\section*{The Fano profile of one discrete state in one continuum}

A discrete state that lies inside a continuum and is coupled to it mixes with the continuum states. A probe that can excite both then sees the sum of two amplitudes. On this page we diagonalise the coupled problem and obtain from its eigenstates the line shape, the extra phase of the continuum wave and the net strength of the line. The last section evaluates the results for a model of the Raman phonon line in heavily p-doped silicon.

\subsection*{Premises and conventions}

\textbf{P1: the states.} The space of final states is spanned by one discrete state $|\varphi\rangle$ and one continuum $|\psi_E\rangle$, with a single state for each energy $E$ in a finite band $E_a<E<E_b$. The continuum is normalised on the energy scale:
\begin{equation}
\langle\varphi|\varphi\rangle=1,\qquad \langle\psi_E|\varphi\rangle=0,\qquad \langle\psi_{E'}|\psi_E\rangle=\delta(E-E').
\end{equation}
Integrals without limits run over the band, and $\mathcal P$ denotes the Cauchy principal value.

\textbf{P2: the Hamiltonian.} The Hermitian operator $H$ maps this space into itself and is already diagonal within the continuum:
\begin{equation}\label{eq:H}
\begin{gathered}
\langle\varphi|H|\varphi\rangle=E_0,\qquad \langle\psi_E|H|\varphi\rangle=V_E,\\
\langle\psi_{E'}|H|\psi_E\rangle=E\,\delta(E-E').
\end{gathered}
\end{equation}
The energy $E_0$ lies inside the band, and the coupling $V_E$ is smooth, bounded and nonzero there. With the normalisation of P1, $|V_E|^2$ has the dimension of an energy. We make no expansion in $V_E$.

\textbf{P3: the probe.} A weak probe acts through a transition operator $T$ on an initial state $|i\rangle$ that lies outside the space of P1 and defines the zero of energy. The amplitudes to the uncoupled states are
\begin{equation}
t_\varphi=\langle\varphi|T|i\rangle,\qquad t_E=\langle\psi_E|T|i\rangle,
\end{equation}
with $t_E$ smooth, bounded and nonzero. To lowest order in $T$, Fermi's golden rule gives the cross section in terms of the energy-normalised eigenstates $|\Psi_E\rangle$ of $H$:
\begin{equation}\label{eq:golden}
\sigma(E)=K\,|\langle\Psi_E|T|i\rangle|^2,\qquad \sigma_0(E)=K\,|t_E|^2 .
\end{equation}
Here $\sigma_0$ is the cross section of the uncoupled continuum. The factor $K$ is the same in both expressions and is taken as constant.

\textbf{P4: real matrix elements.} The phases of the states can be chosen so that $V_E$, $t_\varphi$ and $t_E$ are real. This is the case if $H$ and $T$ commute with an antiunitary time reversal that leaves $|i\rangle$ and the basis states unchanged. We keep the complex conjugates until P4 is needed in Step 4.

Two further premises, P5 and P6, are stated where they enter.

\subsection*{Step 1: solving the eigenvalue equation}

For an energy $E$ inside the band we expand the eigenstate as
\begin{equation}\label{eq:ansatz}
|\Psi_E\rangle=a(E)\,|\varphi\rangle+\int b_{E'}(E)\,|\psi_{E'}\rangle\,dE' .
\end{equation}
Projecting $H|\Psi_E\rangle=E|\Psi_E\rangle$ on $\langle\varphi|$ and on $\langle\psi_{E'}|$, and using \eqref{eq:H}, gives
\begin{equation}\label{eq:first}
(E-E_0)\,a=\int V_{E'}^*\,b_{E'}\,dE',
\end{equation}
\begin{equation}\label{eq:second}
(E-E')\,b_{E'}=V_{E'}\,a .
\end{equation}
The coefficient $a$ cannot vanish. If it did, \eqref{eq:second} would make $b_{E'}$ a multiple of $\delta(E-E')$, and \eqref{eq:first} would force that multiple to be zero because $V_E\neq0$.

To solve \eqref{eq:second} we must divide by $E-E'$, which passes through zero. The general solution of $x f(x)=1$ among distributions is $\mathcal P(1/x)$ plus a multiple of $\delta(x)$. Hence
\begin{equation}\label{eq:b}
b_{E'}=\left[\mathcal P\frac{1}{E-E'}+z(E)\,\delta(E-E')\right]V_{E'}\,a,
\end{equation}
with $z$ still unknown. We insert this in \eqref{eq:first} and cancel $a$:
\begin{equation}\label{eq:F}
E-E_0=F(E)+z(E)\,|V_E|^2,\qquad F(E)=\mathcal P\!\int\frac{|V_{E'}|^2}{E-E'}\,dE' .
\end{equation}
This equation places no restriction on $E$; it fixes $z$, which is real. We define the width $\Gamma$ and the reduced energy $\epsilon$ by
\begin{equation}\label{eq:eps}
\Gamma=2\pi|V_E|^2,\qquad \epsilon=\frac{E-E_0-F(E)}{\pi|V_E|^2}=\frac{2\,(E-E_0-F)}{\Gamma},
\end{equation}
so that $z=\pi\epsilon$. There is thus one solution, up to a factor, for each energy in the band. None of them is square integrable, since \eqref{eq:b} has a pole with nonzero residue at $E'=E$. Any bound states $|n\rangle$ of $H$ therefore have energies $E_n$ outside the open interval $(E_a,E_b)$.

\subsection*{Step 2: normalisation}

The condition $\langle\Psi_{E'}|\Psi_E\rangle=\delta(E-E')$ fixes $|a|$. We find it by computing the function $G(w)=\langle\varphi|(w-H)^{-1}|\varphi\rangle$, for complex $w$ off the real axis, in two ways.

First, write $(w-H)^{-1}|\varphi\rangle=G\,|\varphi\rangle+\int\beta_{E'}|\psi_{E'}\rangle\,dE'$, apply $w-H$ and project as before:
\begin{equation}
(w-E_0)\,G-\int V_{E'}^*\,\beta_{E'}\,dE'=1,\qquad (w-E')\,\beta_{E'}=V_{E'}\,G .
\end{equation}
Now $w-E'$ does not vanish, so $\beta_{E'}$ can be eliminated by ordinary division:
\begin{equation}
G(w)=\left[w-E_0-\int\frac{|V_{E'}|^2}{w-E'}\,dE'\right]^{-1}.
\end{equation}
Let $w$ approach a point $E$ of the band from above. The Sokhotski--Plemelj formula, $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$, applies because $V_E$ is smooth. It turns the integral into $F(E)-i\pi|V_E|^2$, so that
\begin{equation}\label{eq:G}
G(E+i0)=\frac{1}{E-E_0-F+i\pi|V_E|^2}=\frac{1}{\pi|V_E|^2\,(\epsilon+i)} .
\end{equation}

Second, expand in the normalised eigenstates of $H$, which are complete by the spectral theorem. Since $\langle\varphi|\Psi_E\rangle=a(E)$,
\begin{equation}
G(w)=\int\frac{|a(E')|^2}{w-E'}\,dE'+\sum_n\frac{|\langle\varphi|n\rangle|^2}{w-E_n}.
\end{equation}
For $w=E+i0$ inside the band the sum is real, and the integral has the imaginary part $-\pi|a(E)|^2$. Comparison with \eqref{eq:G} gives
\begin{equation}\label{eq:a2}
|a(E)|^2=\frac{1}{\pi^2|V_E|^2\,(1+\epsilon^2)}=\frac{\Gamma/2\pi}{(E-E_0-F)^2+\Gamma^2/4}.
\end{equation}
This is the weight per unit energy with which the discrete state is spread over the eigenstates of the band.

\subsection*{Step 3: the eigenstates}

The overall phase of $|\Psi_E\rangle$ is free, and we choose $a=1/(\pi V_E\sqrt{1+\epsilon^2})$. The delta function in \eqref{eq:b} then contributes $|\psi_E\rangle$ to \eqref{eq:ansatz} with the coefficient $zV_Ea=\epsilon/\sqrt{1+\epsilon^2}$. The principal-value term has the same factor $a$ as the discrete state, so we collect the two in a modified discrete state
\begin{equation}\label{eq:Phi}
|\Phi\rangle=|\varphi\rangle+\mathcal P\!\int\frac{V_{E'}}{E-E'}\,|\psi_{E'}\rangle\,dE',
\end{equation}
which depends on $E$. The eigenstate becomes
\begin{equation}\label{eq:Psi}
|\Psi_E\rangle=\frac{1}{\sqrt{1+\epsilon^2}}\left[\epsilon\,|\psi_E\rangle+\frac{|\Phi\rangle}{\pi V_E}\right].
\end{equation}
As $\epsilon$ passes through zero, the coefficient of $|\psi_E\rangle$ changes sign, while that of $|\Phi\rangle$ does not pass through zero.

\subsection*{Step 4: the profile}

We form the bra of \eqref{eq:Psi}, which replaces $V_E$ by $V_E^*$, and apply it to $T|i\rangle$:
\begin{equation}
\langle\Psi_E|T|i\rangle=\frac{1}{\sqrt{1+\epsilon^2}}\left[\epsilon\,t_E+\frac{\langle\Phi|T|i\rangle}{\pi V_E^*}\right]=t_E\,\frac{q+\epsilon}{\sqrt{1+\epsilon^2}} .
\end{equation}
The last form defines the asymmetry parameter $q$. Written out with \eqref{eq:Phi}, it is
\begin{equation}\label{eq:q}
q=\frac{\langle\Phi|T|i\rangle}{\pi V_E^*\,\langle\psi_E|T|i\rangle}
=\frac{1}{\pi V_E^*t_E}\left[t_\varphi+\mathcal P\!\int\frac{V_{E'}^*\,t_{E'}}{E-E'}\,dE'\right].
\end{equation}
A change of phase of $|\psi_E\rangle$ leaves the product $V_E^*t_E$ unchanged. A change of phase of $|\varphi\rangle$ or of $|i\rangle$ multiplies numerator and denominator by the same factor. The dimensionless number $q$, including its sign, is therefore independent of these phase conventions.

By \eqref{eq:golden} the cross section is $\sigma_0|q+\epsilon|^2/(1+\epsilon^2)$. Under P4 the parameter $q$ is real, and we arrive at the Fano profile
\begin{equation}\label{eq:fano}
\boxed{\;\sigma=\sigma_0\,\frac{(q+\epsilon)^2}{1+\epsilon^2}\;}
\end{equation}
The term $q$ comes from excitation of the modified discrete state and the term $\epsilon$ from direct excitation of the continuum. The two amplitudes add where $\epsilon$ has the sign of $q$, oppose each other where it has the other sign, and cancel at $\epsilon=-q$.

\subsection*{Step 5: the extra phase}

We take the branch of $\operatorname{arccot}$ with values between $0$ and $\pi$, which is continuous at zero, and define the mixing angle
\begin{equation}\label{eq:Delta}
\Delta=-\operatorname{arccot}\epsilon=\arctan\epsilon-\frac{\pi}{2}.
\end{equation}
Then $\cos\Delta=\epsilon/\sqrt{1+\epsilon^2}$ and $\sin\Delta=-1/\sqrt{1+\epsilon^2}$, and \eqref{eq:Psi} reads
\begin{equation}\label{eq:mix}
|\Psi_E\rangle=\cos\Delta\,|\psi_E\rangle-\sin\Delta\,\frac{|\Phi\rangle}{\pi V_E}.
\end{equation}

\textbf{P5: an escaping particle.} For this step, let the continuum describe a particle with radial coordinate $r$. At large $r$ the wave function of $\varphi$ vanishes and $\psi_E(r)\to A_E\sin\theta_E$, with $\theta_E=k_Er+\delta_E$. The amplitude $A_E$, the wave number $k_E$ and the background phase $\delta_E$ are smooth in $E$, and $dk_E/dE>0$.

We need the integral in \eqref{eq:Phi} at large $r$. By the Riemann--Lebesgue lemma, every part of its integrand that is regular at $E'=E$ contributes nothing as $r\to\infty$. We may therefore evaluate the smooth factors at $E'=E$. With $\kappa=k_{E'}-k_E$, the singular part of $dE'/(E-E')$ is $-d\kappa/\kappa$, and
\begin{equation}
\Phi(r)\to-V_EA_E\;\mathcal P\!\int_{-\infty}^{\infty}\frac{\sin(\theta_E+\kappa r)}{\kappa}\,d\kappa=-\pi V_EA_E\cos\theta_E .
\end{equation}
Here we expanded the sine: the principal value of the odd function $\cos(\kappa r)/\kappa$ is zero, and the integral of $\sin(\kappa r)/\kappa$ is $\pi$. Substitution in \eqref{eq:mix} gives
\begin{equation}
\Psi_E(r)\to A_E\left(\cos\Delta\,\sin\theta_E+\sin\Delta\,\cos\theta_E\right)=A_E\sin(\theta_E+\Delta).
\end{equation}
The coupled wave has the amplitude of the uncoupled one and carries the extra phase $\Delta$. As $\epsilon$ runs from $-\infty$ to $+\infty$, this phase rises by $\pi$, from $-\pi$ through $-\pi/2$ at $\epsilon=0$ to $0$. It contains no matrix element of $T$ and so does not depend on the probe.

\subsection*{Step 6: the shape at constant parameters}

\textbf{P6: constant parameters.} Over the energy range considered, $\Gamma$, $F$, $q$ and $\sigma_0$ are constant.

The reduced energy is then linear in $E$ and vanishes at the resonance energy $E_r=E_0+F$. The weight \eqref{eq:a2} is a Lorentzian of unit area centred on $E_r$, with full width $\Gamma$ at half maximum. Differentiating \eqref{eq:Delta} gives
\begin{equation}
\frac{d\Delta}{dE}=\frac{2}{\Gamma\,(1+\epsilon^2)}=\pi\,|a(E)|^2 ,
\end{equation}
so the rise of the phase by $\pi$ corresponds to the one state that has been added to the continuum.

The extrema of the profile follow from
\begin{equation}
\frac{d}{d\epsilon}\,\frac{(q+\epsilon)^2}{1+\epsilon^2}=\frac{2\,(q+\epsilon)(1-q\epsilon)}{(1+\epsilon^2)^2}.
\end{equation}
For $q\neq0$ there is a zero at $\epsilon=-q$ and a maximum at $\epsilon=1/q$:
\begin{equation}\label{eq:extrema}
E_{\min}=E_r-\frac{q\Gamma}{2},\qquad E_{\max}=E_r+\frac{\Gamma}{2q},\qquad \sigma_{\max}=(1+q^2)\,\sigma_0 .
\end{equation}
They lie on opposite sides of $E_r$, and reversing the sign of $q$ mirrors the profile about $E_r$. For $q=0$ the profile is the symmetric dip $\sigma_0\epsilon^2/(1+\epsilon^2)$. In the opposite limit, $t_E\to0$ at fixed $\langle\Phi|T|i\rangle$, the parameter $|q|$ diverges while
\begin{equation}\label{eq:q2}
\frac{\pi\Gamma}{2}\,q^2\sigma_0=K\,|\langle\Phi|T|i\rangle|^2
\end{equation}
stays finite, as follows from \eqref{eq:eps} and \eqref{eq:q}. The profile then becomes the Lorentzian $K|\langle\Phi|T|i\rangle|^2\,|a(E)|^2$.

\subsection*{Step 7: the net excess strength}

Subtracting the background from \eqref{eq:fano} leaves one even and one odd term:
\begin{equation}
\sigma-\sigma_0=\sigma_0\left[\frac{q^2-1}{1+\epsilon^2}+\frac{2q\epsilon}{1+\epsilon^2}\right].
\end{equation}
The bracket has the antiderivative $(q^2-1)\arctan\epsilon+q\ln(1+\epsilon^2)$. For $q\neq0$ the logarithm diverges at either end, so the way in which the limits are taken is part of the definition. We use the symmetric window $|\epsilon|\le\Lambda$, in which the odd term cancels. Under P6, with $dE=(\Gamma/2)\,d\epsilon$,
\begin{equation}\label{eq:window}
W(\Lambda)=\int_{E_r-\Lambda\Gamma/2}^{E_r+\Lambda\Gamma/2}(\sigma-\sigma_0)\,dE=\Gamma\,(q^2-1)\,\sigma_0\arctan\Lambda .
\end{equation}
The net excess strength is the limit of a wide window:
\begin{equation}\label{eq:W}
\boxed{\;W=\lim_{\Lambda\to\infty}W(\Lambda)=\frac{\pi\Gamma}{2}\,(q^2-1)\,\sigma_0\;}
\end{equation}
The resonance adds strength to the window for $|q|>1$ and removes strength for $|q|<1$; for $|q|=1$ peak and dip balance. By \eqref{eq:q2}, the term in $q^2$ is the strength of the modified discrete state. The remaining term, $-\pi\Gamma\sigma_0/2$, is a loss of strength from the window, which we trace in the next step.

\subsection*{Step 8: a flat band and the sum rule}

Let $V_E=V$ and $t_E=t$ be real constants throughout the band. The principal values in \eqref{eq:F} and \eqref{eq:q} then reduce to one function,
\begin{equation}
L(E)=\mathcal P\!\int\frac{dE'}{E-E'}=\ln\frac{E-E_a}{E_b-E},
\end{equation}
and the parameters are
\begin{equation}\label{eq:flatpar}
\Gamma=2\pi V^2,\qquad F=V^2L,\qquad q=q_0+\frac{L}{\pi},\qquad q_0=\frac{t_\varphi}{\pi Vt}.
\end{equation}
With $y=2(E-E_0)/\Gamma$ we have $\epsilon=y-L/\pi$. The logarithm cancels in $q+\epsilon$, and \eqref{eq:fano} becomes
\begin{equation}\label{eq:flat}
\frac{\sigma}{\sigma_0}=\frac{(q_0+y)^2}{1+(y-L/\pi)^2}.
\end{equation}
Take the band to extend from $E_0-D$ to $E_0+D$. As $D\to\infty$ at fixed $E-E_0$, $L$ tends to zero, and P6 holds with $F=0$ and $q=q_0$. In this model \eqref{eq:W} is the result of letting first $D$ and then $\Lambda$ go to infinity.

The strength of the whole band follows from completeness. The squared norm of the projection of $T|i\rangle$ on the space of P1 is the same in the uncoupled basis and in the eigenbasis of $H$. Therefore
\begin{equation}\label{eq:sum}
\int(\sigma-\sigma_0)\,dE+K\sum_n|\langle n|T|i\rangle|^2=K\,t_\varphi^2=\frac{\pi\Gamma}{2}\,q_0^2\,\sigma_0 .
\end{equation}
In the limit of the wide symmetric band this exceeds $W$ by $\pi\Gamma\sigma_0/2$. To locate the difference, let $D$ grow at fixed $u=(E-E_0)/D\neq0$. Then $y=2Du/\Gamma$ is large, and \eqref{eq:flat} gives, to first order in $\Gamma/D$,
\begin{equation}
\frac{\sigma}{\sigma_0}-1=\frac{\Gamma}{Du}\left(q_0+\frac1\pi\ln\frac{1+u}{1-u}\right).
\end{equation}
The term in $q_0$ is odd in $u$ and cancels between the two wings. The logarithmic term is even. Integrating its power series term by term, with $dE=D\,du$, we find
\begin{equation}
\frac{\Gamma\sigma_0}{\pi}\int_{-1}^{1}\frac{du}{u}\,\ln\frac{1+u}{1-u}=\frac{4\Gamma\sigma_0}{\pi}\sum_{m=0}^{\infty}\frac{1}{(2m+1)^2}=\frac{\pi\Gamma}{2}\,\sigma_0 .
\end{equation}
The strength lost from the window thus reappears in the far wings, as an excess of relative height of order $\Gamma/D$ spread over a range of order $D$.

\subsection*{Range of validity}

The eigenstates \eqref{eq:Psi} rest on P1 and P2. The profile \eqref{eq:fano} needs P3 and P4 in addition, and it holds with energy-dependent $\Gamma$, $F$, $q$ and $\sigma_0$. Premise P5 gives the angle \eqref{eq:Delta} its meaning as a phase shift. The extrema \eqref{eq:extrema} need P6, and the strength \eqref{eq:W} needs P6 and the symmetric window.

\subsection*{Illustration: the Raman phonon line in heavily p-doped silicon}

We model Stokes Raman scattering as follows. The state $|i\rangle$ is the ground state of the crystal with its gas of holes. The state $|\varphi\rangle$ contains one zone-centre optical phonon, and $|\psi_E\rangle$ contains no phonon and one electronic excitation of the hole gas. The coupling $V$ is the hole--phonon matrix element, and $T$ is the effective Raman operator for fixed laser frequency and polarisations. The energy $E$ is that left in the crystal, and $E/hc$ is the Raman shift. We assume that the electronic excitations form a single flat band as in Step 8.

For the uncoupled phonon we take the compiled transverse optical wavenumber of Si, 517 cm$^{-1}$ (Ioffe Institute, 300 K), so that $E_0=64.1$ meV. The other inputs are assumed parameters of the model: band limits $E_a=10$ meV and $E_b=300$ meV, a coupling $V^2=0.3$ meV, and a ratio of Raman strengths $(t_\varphi/t)^2=30$ meV, with $t_\varphi/(Vt)$ positive. The results below are those of this model.

Equation \eqref{eq:flatpar} gives $\Gamma=1.88$ meV, or 15.2 cm$^{-1}$, and $q_0=3.18$. We define $E_r$ as the root of $E=E_0+F(E)$ nearest to $E_0$. There $L=-1.48$, which is negative because more of the band lies above the resonance than below it. The coupling therefore lowers both the resonance energy and the asymmetry parameter:
\begin{equation}
\frac{F}{hc}=-3.59\ \mathrm{cm^{-1}},\qquad \frac{E_r}{hc}=513.4\ \mathrm{cm^{-1}},\qquad q=2.71.
\end{equation}
The table compares \eqref{eq:fano}, with its parameters held at their values at $E_r$ as in P6, with the energy-dependent form \eqref{eq:flat}. The last column is the mixing angle under P6.

\begin{center}
\begin{tabular}{ccccc}
\hline
$2(E-E_r)/\Gamma$ & shift (cm$^{-1}$) & $\sigma/\sigma_0$, P6 & $\sigma/\sigma_0$, Eq.~\eqref{eq:flat} & $\Delta/\pi$\\
\hline
$-10$ & 437.4 & 0.526 & 0.534 & $-0.968$\\
$-q$ & 492.8 & 0 & 0 & $-0.888$\\
$0$ & 513.4 & 7.35 & 7.35 & $-1/2$\\
$1/q$ & 516.2 & 8.35 & 8.36 & $-0.388$\\
$10$ & 589.4 & 1.60 & 1.62 & $-0.032$\\
\hline
\end{tabular}
\end{center}

The two forms agree within 2 per cent at the listed points, and they share the zero at $E_0-Vt_\varphi/t$. Since $q$ is positive, the zero lies on the side of smaller Raman shift, and the maximum and the raised wing lie on the side of larger shift.

The line dips to zero at 492.8 cm$^{-1}$, climbs to about 8.4 times the background just above $E_r$, and then falls slowly towards the background from above. The figure shows this as $\sigma/\sigma_0$ against the Raman shift, for $\Gamma=1.88$ meV and $q_0=3.18$. The energy-dependent form \eqref{eq:flat} and the profile \eqref{eq:fano} under P6, with $q=2.71$, nearly coincide over the range drawn.

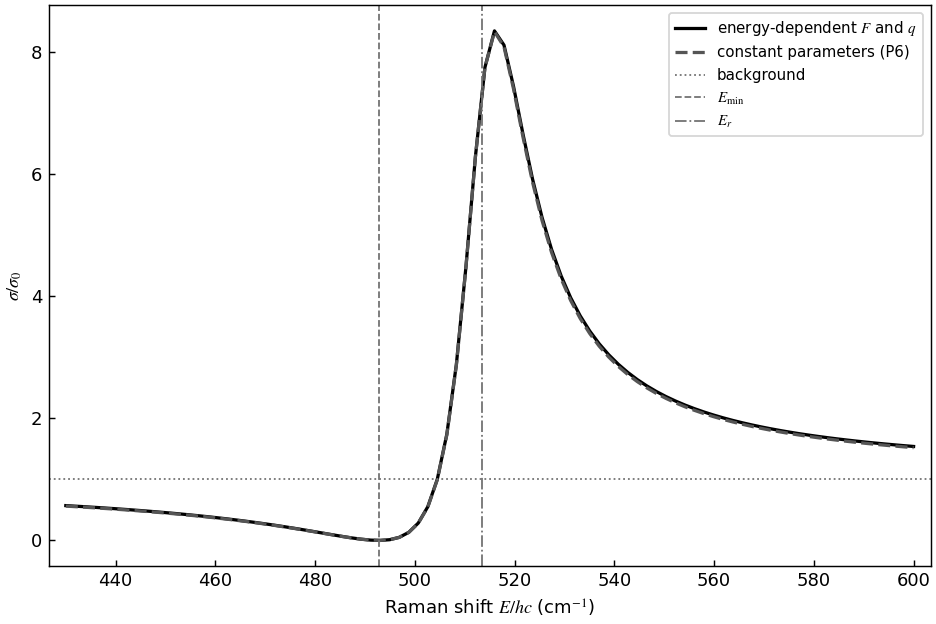

Since $q>1$, the line adds strength to the window. For $\Lambda=10$, Eq.~\eqref{eq:window} gives $W(\Lambda)/\sigma_0=17.6$ meV, against 17.9 meV from numerical integration of \eqref{eq:flat} over the same window. The net excess strength \eqref{eq:W} is $W/\sigma_0=18.8$ meV, equal to the strength of a stretch of background 152 cm$^{-1}$ wide. Integrated over the whole band, the excess $\sigma/\sigma_0-1$ from \eqref{eq:flat} amounts to 30.0 meV, which to the figures shown is the total $(t_\varphi/t)^2$ required by the sum rule \eqref{eq:sum}.